**At "independent".** A chip works when none of its n hot spots, the focus-sensitive lines of its layout, fails. All spots share one random focus error z. The premise is that at given z they fail independently, each with probability p(z). The product rule therefore applies at fixed z, and the average E over focus comes afterwards:

Yₙ = E[(1 − p(z))ⁿ].

Averaging first, with P = E[p(z)], gives (1 − P)ⁿ, the yield if each spot drew its own independent focus error.

**At the smallest case.** For one spot, or for constant p, the two expressions coincide. So take two spots and two focus states: a good state with probability 1 − q and failure probability p₀, and a bad state with probability q and failure probability p₁. Then P = (1 − q)p₀ + qp₁, and

Y₂ = (1 − q)(1 − p₀)² + q(1 − p₁)² = (1 − P)² + C,

C = q(1 − q)(p₁ − p₀)² ≥ 0.

The excess C is the variance of p.

**At the source of the gain.** Both spots fail with probability P² + C, and a single one with probability 2P(1 − P) − 2C. The mean number of failures remains 2P. Shared focus gathers the same failures onto fewer chips.

**At the general inequality.** Put u = 1 − p(z) and m = E[u] = 1 − P. For n ≥ 2,

uⁿ − mⁿ − nmⁿ⁻¹(u − m) = (u − m)² Σₖ k mᵏ⁻¹ uⁿ⁻¹⁻ᵏ ≥ 0,

with k running from 1 to n − 1. Averaging removes the term linear in u − m and leaves Yₙ ≥ mⁿ, a case of Jensen's inequality. At n = 2 the remainder averages to the variance, as in the small model. Since also uⁿ ≤ u, any focus distribution gives

(1 − P)ⁿ ≤ Yₙ ≤ 1 − P.

For n ≥ 2 the lower bound is reached when p is constant, the upper when p takes no values besides 0 and 1.

**At the error function.** Let every spot have the deterministic width w₀ − bz², with b > 0, and fail below a critical width w_c < w₀. All pass when |z| ≤ z_c = √((w₀ − w_c)/b), and all fail otherwise. This is the two-state model with p₀ = 0 and p₁ = 1, so Yₙ = 1 − q. For z normal with mean zero and variance S², integration from −z_c to z_c gives

Yₙ = erf(z_c/(√2 S)) = erf(√((w₀ − w_c)/(2bS²)))

for every n ≥ 1.

**At the numbers.** Take i-line resist lines with w₀ = 500 nm and S = 250 nm, and assume model values w_c = 450 nm and b = 0.0002 nm⁻¹. Then z_c = 500 nm and q = 0.0455. Two spots yield 0.9545, against (1 − P)² = 0.9111; the difference is C = 0.0434. With 100 spots the yield stays 0.9545, while averaging first predicts 0.0095.

**At "for every n".** Keep q, but soften the threshold with assumed values p₀ = 0.001 and p₁ = 0.5. Now

Yₙ = (1 − q)(1 − p₀)ⁿ + q(1 − p₁)ⁿ,

and the upper bound is 1 − P = 0.9763. Two spots yield 0.9640, above the lower bound 0.9532; 100 spots yield 0.8636, above 0.0908. The inequality survives, but the yield falls with n: its constancy came from the sharp threshold common to all spots.

Compared with averaging first, shared focus keeps the yield high up to far more spots, as the plot against n shows for q = 0.0455, p₀ = 0.001 and p₁ = 0.5. The lower bound (1 − P)ⁿ decays on the scale n ≈ 1/P = 42, whereas Yₙ loses the share of the bad state within the first few spots and then follows (1 − q)(1 − p₀)ⁿ, which decays only on the scale n ≈ 1/p₀ = 1000. With the sharp threshold the yield stays at 1 − q for every n.

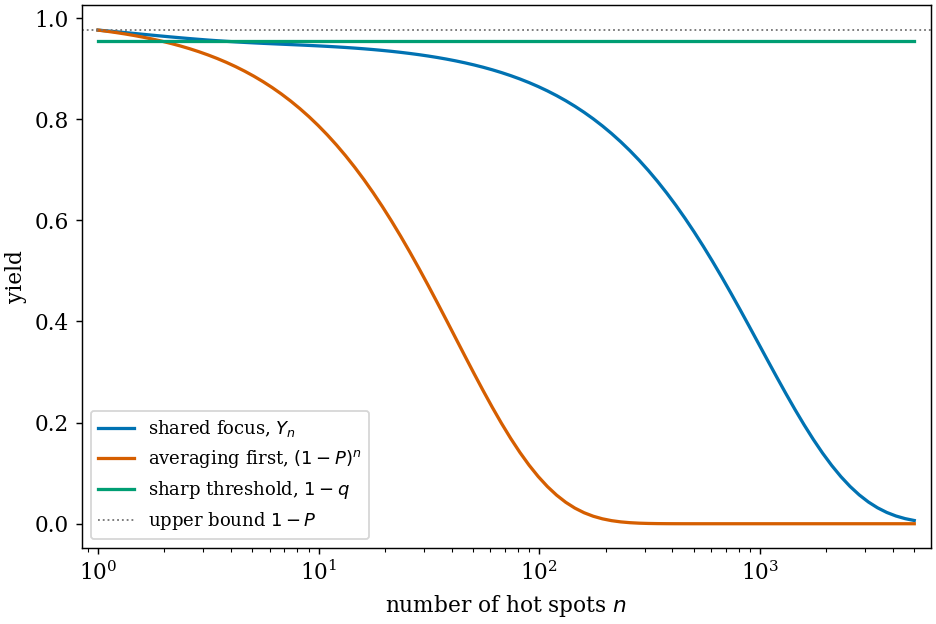

